# Level shifting compared with gradient descent

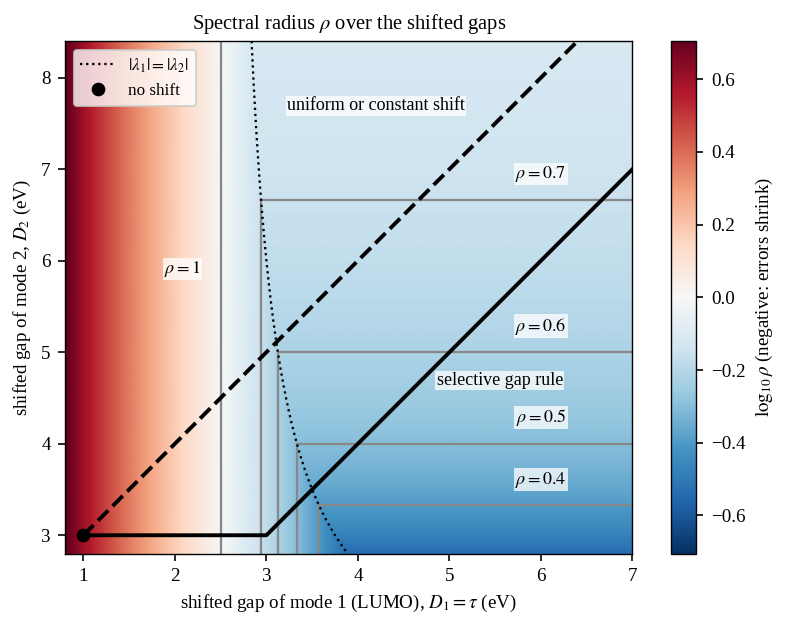

In gradient descent on a quadratic bowl, a step of length $1/D$ multiplies the error along a direction of stiffness $h$ by $1-h/D$. A self-consistent-field iteration obeys the same formula near its solution, with $D$ now the energy gap between the occupied orbital and an empty one. A level shift widens these gaps and so shortens the steps.

The map shows a one-electron model with round-number parameters. Its two rate-limiting modes have stiffnesses $h_1=5$ eV and $h_2=2$ eV; $\rho$ is the larger error factor in magnitude.

**What carries over.** Steps that are too long diverge. The vertical $\rho=1$ line stands at $h_1/2$, and the unshifted iteration starts well to its left. Steps that are too short merely crawl: right of the dotted curve the contours turn horizontal, because the soft mode 2 now sets the pace. Each rule works best where its path crosses that curve.

**What changes.** Gradient descent has one step length for all directions; here each mode has its own gap. On its sloping part, the selective rule sets both gaps to the threshold $\tau$, which is gradient descent in these two modes. The textbook optimum then applies, with stiffness ratio $R=5/2$:

$$\rho=\frac{R-1}{R+1}=\frac{3}{7}\approx0.43.$$

Check this against the contours on either side of the solid line's crossing with the dotted curve.

A uniform shift preserves the original spacing between the gaps, so the dashed path never reaches equal steps. Read $D_2$ and $D_1$ at its crossing and multiply $5/2$ by $D_2/D_1$. The effective ratio is about 4.1, and the same formula gives $\rho\approx0.61$.

The spacing acts as a preconditioner, here a harmful one: the soft mode, which needs the longer step, gets the shorter. If the stiffer mode had the wider gap, keeping the spacing could help, and the uniform shift could win.